Student: A silicon wire has a core of radius a = 5 nm inside an oxide shell of outer radius b = 15 nm, and it sits in dry oxygen at 1100 °C. Suppose that the reaction at the interface limits the growth. Why should the speed at which the core recedes depend on the radii at all?

Lecturer: Take the new oxide to occupy more room than the silicon it replaces. The old oxide then has to move outward and stretch around a larger circumference. A viscous shell resists that motion and presses on the interface, and the pressure raises the barrier of the reaction. Two levels for the chemistry and one mode for the flow are enough to turn this into a closed formula. We will solve that model and then compare it with the stress field of the continuum.

Student: Then fix the premises and the signs before you calculate.

Lecturer: The wire is a long circular cylinder at a uniform temperature T, and its core is rigid. Each unit volume of silicon consumed becomes a volume g of oxide at the interface, with g > 1. The oxide is an incompressible Newtonian fluid of uniform viscosity η. Its flow is radial and depends on neither the angle φ nor the axial position. Inertia, body forces and surface tension are left out. Stresses are measured from the gas pressure, so the outer surface is free of traction.

Stress components σ count as positive in tension. The interface pressure P is the normal stress on the interface, counted as positive in compression, so P = −σ_rr(a). The recession speed is v = −da/dt, positive when the core shrinks.

Student: The oxygen still has to get through the shell. What does reaction-limited mean here?

Lecturer: It is the premise that the concentration c of O₂ at the interface has a fixed value, whatever the thickness, the stress and the speed. With a first-order rate constant k, the flux consumed is kc. If N molecules of O₂ are needed per unit volume of silicon, then v = kc/N.

Now the two levels. A reacting unit has an initial level and a transition level, higher by an energy E. On the way up it pushes the oxide back, normal to the interface, through an activation volume V > 0. That costs the work PV, so the barrier is E + PV. I take E and V as constants, and I take a one-way Arrhenius law with a constant prefactor. With k_B for Boltzmann's constant and k₀ for the rate constant at P = 0,

k = k₀ exp(−PV/k_BT), and hence v = v₀ exp(−PV/k_BT).   (1)

Here v₀ = k₀c/N is the stress-free speed.

Student: That is one equation for two unknowns, v and P. Where is the second?

Lecturer: In the flow mode. Per unit length of wire, the core loses the volume 2πav in unit time, and g times that volume appears as oxide. One part in g fills the space that the core has vacated. The surplus, 2πa(g − 1)v, has to cross every circle of radius r in the shell, because the oxide cannot be compressed. The outward velocity of the oxide is therefore

u(r) = C/r, with C = (g − 1)va.   (2)

The mode has the fixed shape 1/r and one amplitude, C, which the reaction sets.

Student: If no element of the oxide changes its volume, what is there to resist?

Lecturer: Each element changes its shape. The radial strain rate is du/dr = −C/r², and the hoop strain rate is u/r = C/r². They add to zero, but the element gets thinner and longer. A Newtonian fluid dissipates 2η times the sum of the squared principal strain rates per unit volume, here 4ηC²/r⁴. The power dissipated per unit length of wire is

D = ∫ from a to b of (4ηC²/r⁴) 2πr dr = 4πηC²(1/a² − 1/b²).

Without inertia and body forces, D equals the power that the tractions deliver to the shell. The outer surface is free and delivers none. At the inner surface the pressure P acts on the area 2πa, and the oxide there moves at u(a) = C/a, so the power is 2πPC.

Student: The interface moves at the speed v, and inward. Why do you multiply by u(a)?

Lecturer: A traction does work at the velocity of the material on which it acts. The interface is a moving boundary through which material is converted. Relative to that boundary the oxide leaves at u(a) + v = gv, which restates the volume ratio. Relative to the core it moves at u(a) = (g − 1)v, and that is the velocity in the power. Setting 2πPC = D and inserting C gives

P = 2η(g − 1)(v/a)(1 − a²/b²).   (3)

I write this as P = Zv, with the resistance of the mode

Z = 2η(g − 1)(1 − a²/b²)/a.

Student: Now the argument runs in a circle. The speed fixes the pressure, and the pressure fixes the speed.

Lecturer: Both relations hold at the same instant, so we solve them together. Put (3) into (1):

v = v₀ exp(−βv),   (4)

where

β = PV/(v k_BT) = ZV/k_BT = 2η(g − 1)V(1 − a²/b²)/(a k_BT).   (5)

Student: Your first form of β contains the unknown v.

Lecturer: It contains the ratio P/v, and by (3) that ratio is Z, which does not depend on v. So β is known once the radii, the temperature and the parameters are given. It is an inverse speed. Define the two pure numbers

x = βv₀ and w = βv = PV/k_BT.

The second is the added barrier in units of k_BT. The first is what the added barrier would be if the shell were driven at the stress-free speed. Multiply (4) by β exp(w), and it becomes

w exp(w) = x.

The principal Lambert function W(x) is defined as the solution of this equation with w ≥ −1. Therefore

v = W(βv₀)/β = v₀ exp(−W(βv₀)), and P = (k_BT/V) W(βv₀).   (6)

Student: The Lambert function has more than one branch. Could the wire have a second speed?

Lecturer: Not under these premises. Since g > 1, V > 0 and b > a, we have x > 0. For w ≤ 0 the product w exp(w) is not positive, so no root lies there. For w > 0 its derivative (1 + w) exp(w) is positive, and the product rises from zero without bound. There is one real root, it is positive, and it is the principal one. It follows from (6) that 0 < v < v₀.

Student: I still distrust the single mode. You picked one function and balanced the power. You did not show that the forces balance at each radius.

Lecturer: Then solve the continuum problem under the same premises. For a radial flow u(r), incompressibility reads (1/r) d(ru)/dr = 0. Its general solution is u = C/r, so the space of allowed flows is one-dimensional and the model has dropped none of them. With p for the hydrostatic pressure in the oxide, the Newtonian stresses are

σ_rr = −p + 2η du/dr = −p − 2ηC/r²,
σ_φφ = −p + 2ηu/r = −p + 2ηC/r².

The radial balance of forces is dσ_rr/dr + (σ_rr − σ_φφ)/r = 0. The pressure p cancels from the difference of the two stresses, which leaves

dσ_rr/dr = 4ηC/r³.   (7)

Integrate inward from σ_rr(b) = 0. The result is

σ_rr = 2ηC(1/b² − 1/r²),
σ_φφ = 2ηC(1/b² + 1/r²),
p = −2ηC/b².

At r = a this gives −σ_rr(a) = 2ηC(1/a² − 1/b²), which is (3). The model with one mode and the continuum have the same Z for every pair of radii, and so they have the same speed (6).

Student: But your p is negative. The oxide is under mean tension, and you claim that compression slows the reaction.

Lecturer: The two pressures are different quantities. In terms of P, the hydrostatic pressure and the hoop stress at the interface are

p = −P a²/(b² − a²) and σ_φφ(a) = P (b² + a²)/(b² − a²).

The shell is in tension around its circumference and in compression along the radius, and its mean stress is tensile. The premise behind (1) is that the transition level does work against the stress normal to the interface. That stress is P, and it is compressive.

Student: How much of (6) depends on the particular shell, then?

Lecturer: The step from (4) to (6) used the rate law (1) and the proportionality P = Zv, with Z positive and independent of v. That is the general statement: any surroundings that answer with such a uniform normal stress give v = W(βv₀)/β with β = ZV/k_BT. The shell enters through the one number Z.

For example, let the viscosity be a prescribed function η(r) that does not depend on the flow. Equations (2) and (7) still hold, and

Z = 4(g − 1)a ∫ from a to b of η(r)/r³ dr.   (8)

For uniform η this returns the Z of our mode. The weight 1/r³ has half of its integral inside the radius r_h given by r_h² = 2a²b²/(a² + b²). A shell with the viscosity η₁ inside r_h and η₂ outside it therefore acts as a uniform shell of viscosity (η₁ + η₂)/2. For our radii r_h = 6.71 nm, so the innermost 1.71 nm of a uniform shell 10 nm thick supplies half of the pressure.

Student: Give me the speed for this wire.

Lecturer: We need four parameters, and I assume round values for them: a volume ratio g = 2.25, a viscosity η = 10¹² Pa s, an activation volume V = 0.02 nm³ and a stress-free speed v₀ = 0.04 nm/s. The numbers that follow belong to this model wire and are not measured properties of silicon or its oxide.

At T = 1373 K the pressure that adds one k_BT to the barrier is k_BT/V = 0.948 GPa. The geometric factor is 1 − a²/b² = 0.889. Then

Z = 444 GPa s/nm,
β = 469 s/nm,
x = βv₀ = 18.8,
w = W(x) = 2.16.

The core recedes at v = 0.00461 nm/s, which is the fraction 0.115 of the stress-free speed. The interface pressure is P = 2.05 GPa. The hoop stress at the interface is 2.56 GPa, and the hydrostatic pressure is p = −0.256 GPa.

Student: Can we check that without the Lambert function?

Lecturer: Integrate (8) numerically, insert P = Zv into (1), and search for the root between zero and v₀. This gives v = 0.0046088 nm/s. The closed form (6) gives 0.0046088 nm/s.

Student: Why search for a root? I would compute the pressure from v₀, put it into the exponential, and repeat if necessary.

Lecturer: Your first step gives a pressure Zv₀ = 17.8 GPa and a speed ratio exp(−x) = 7.2 × 10⁻⁹. That pressure belongs to a shell moving at v₀, and that speed to a shell almost at rest, so the two do not describe one state. Repeating the step means iterating the map y → exp(−xy) for y = v/v₀. Its slope at the fixed point y = exp(−w) is −x exp(−w) = −w. Small errors shrink for w < 1 and grow for w > 1, and w = 1 corresponds to x = e. Our wire has w > 1, so the fixed point repels your iteration.

Student: Then show me that the formula does something sensible when the shell offers little resistance.

Lecturer: Insert a power series for w into w exp(w) = x and compare coefficients. You find w = x − x² + (3/2)x³ + …, and so

v/v₀ = 1 − x + (3/2)x² + … for small x.

For a thin shell of thickness d = b − a, equation (3) gives P = 4η(g − 1)vd/a² to first order in d/a. Let a grow at fixed d, and Z goes to zero. The flat interface has no normal stress in this model, and it recedes at v₀.

For large x, take the logarithm of the defining equation: w = ln x − ln w. If x > e, then w > 1, so w < ln x. Putting that back into the right side gives

ln x − ln(ln x) < w < ln x.

For our wire the bounds are 1.86 and 2.93. By (6), the pressure is below (k_BT/V) ln x in this range.

Student: That cannot be squared with (3). There the pressure is proportional to the viscosity, and now you say that it grows no faster than a logarithm.

Lecturer: In (3) it is proportional to the viscosity at a fixed speed. Here the speed adjusts. Keep the other parameters and take four assumed viscosities:

η = 10¹⁰ Pa s: x = 0.188, v/v₀ = 0.852, P = 0.152 GPa.
η = 10¹¹ Pa s: x = 1.88, v/v₀ = 0.439, P = 0.780 GPa.
η = 10¹² Pa s: x = 18.8, v/v₀ = 0.115, P = 2.05 GPa.
η = 10¹³ Pa s: x = 188, v/v₀ = 0.0207, P = 3.68 GPa.

In the last step the viscosity rises tenfold, the speed falls by a factor of 5.57, and the pressure rises by the remaining factor of 1.79.

Student: Then the viscosity controls the speed, and you should stop calling the growth reaction-limited.

Lecturer: That name refers to our premise about the oxygen concentration. How the control is shared between chemistry and flow can be calculated. Differentiating ln w + w = ln x gives d ln w/d ln x = 1/(1 + w). Since v = w/β and β is proportional to η,

∂ ln v/∂ ln v₀ = 1/(1 + w) and ∂ ln v/∂ ln η = −w/(1 + w).   (9)

The magnitudes add to one. For w < 1 the speed responds more strongly to v₀, and for w > 1 it responds more strongly to η. Our wire has the values 0.316 and −0.684. If you double the oxygen concentration at the interface, you double v₀, but the speed rises by the factor W(2x)/W(x) = 1.23.

The viscosity η varies along the logarithmic axis of the plot, which shows v/v₀ from (6) at a = 5 nm, b = 15 nm and 1100 °C, with g, V and v₀ as before. Your first step, exp(−x), agrees with (6) at low viscosity but then collapses, while the true speed falls far more slowly, because a slower shell presses less. The line w = 1 lies at η = 1.45 × 10¹¹ Pa s, and to the right of it, where our wire is, the speed responds more strongly to η than to v₀.

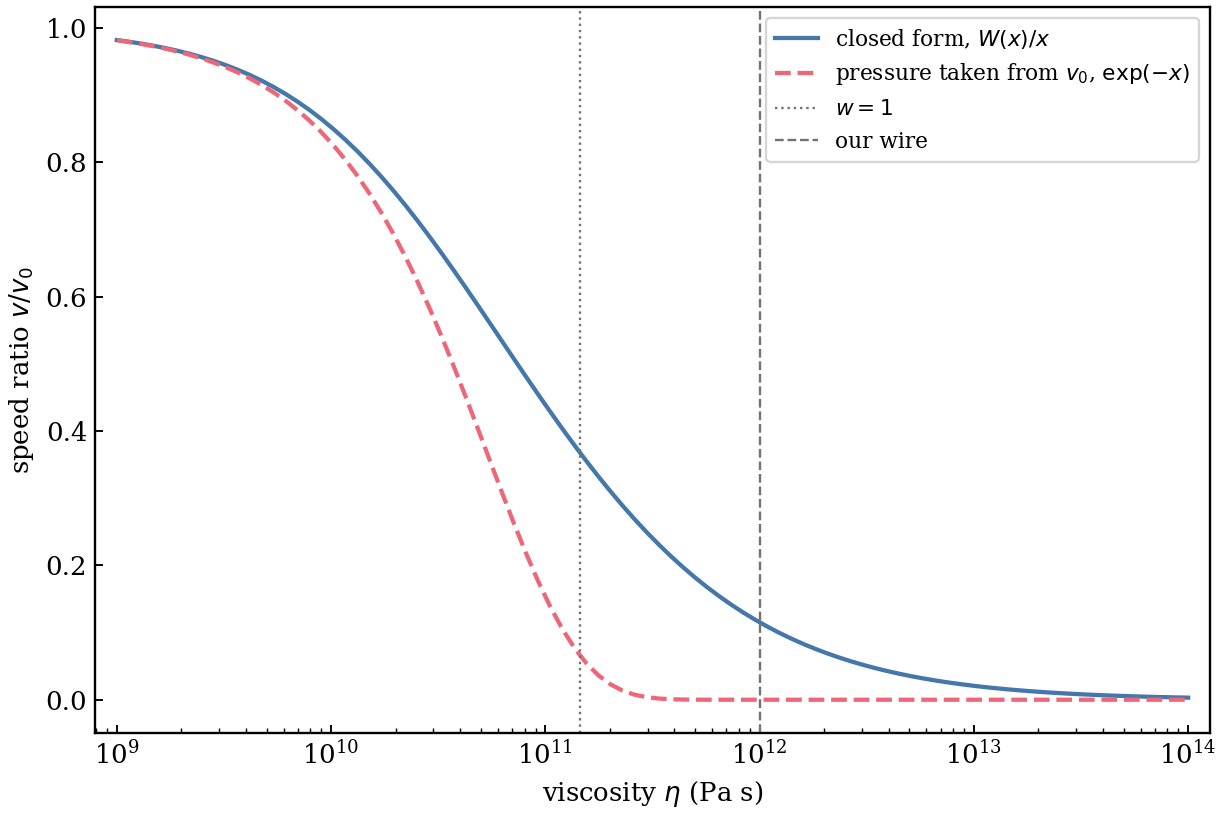

Student: All of this is for one instant. As the core shrinks, β grows. Does the oxidation stop at some radius?

Lecturer: Follow the radii. The outer surface moves with the oxide, so db/dt = C/b and d(b²)/dt = 2(g − 1)va. Also d(a²)/dt = −2va. The combination b² + (g − 1)a² is therefore constant, and it fixes b for each a. Write

f = 1 − a²/b², τ = 2η(g − 1)V/k_BT, ℓ = v₀τ.

Then β = fτ/a and x = fℓ/a. For our parameters τ = 2640 s and ℓ = 105 nm. At every radius a > 0 the number x is finite, and (6) gives a positive speed. The model has no stopping radius.

Student: So the core disappears after a finite time.

Lecturer: That does not follow, because the speed goes to zero with a. The time needed to go from a radius a₁ to a smaller radius a₂ is the integral of da/v from a₂ to a₁. First do it with f frozen at a constant value. Then

a = fℓ exp(−w)/w and v = v₀ exp(−w),

so that dt = −da/v = fτ(1 + w) dw/w². Integration gives

t(f) = fτ [ln(w₂/w₁) + 1/w₁ − 1/w₂],   (10)

with w₁ = W(fℓ/a₁) and w₂ = W(fℓ/a₂).

Student: But f is not constant.

Lecturer: It rises from its starting value f₁ toward 1, because a shrinks while b grows. At a given radius, a larger f means a larger x and a lower speed. The time with the varying f therefore lies between t(f₁) and t(1).

Take our wire from a₁ = 5 nm to a₂ = 2.5 nm. The two bounds from (10) are 679 s and 738 s. Numerical integration of da/v, with (6) and the varying outer radius, gives 707 s. At the stress-free speed the same recession would take 62.5 s.

Now let a₂ go to zero. Then w₂ grows without bound, and so does the logarithm in the lower bound t(f₁). The core of the model passes below every positive radius in a finite time, and it does not reach zero radius in any finite time.

Student: So at each instant the shell supplies one number, Z, and the barrier turns it into β = ZV/k_BT.

Lecturer: Yes. For a rigid cylindrical core, an incompressible Newtonian shell of uniform viscosity with a free outer surface, a fixed oxygen concentration at the interface and the rate law (1), the resistance is Z = 2η(g − 1)(1 − a²/b²)/a, and the core recedes at v = W(βv₀)/β.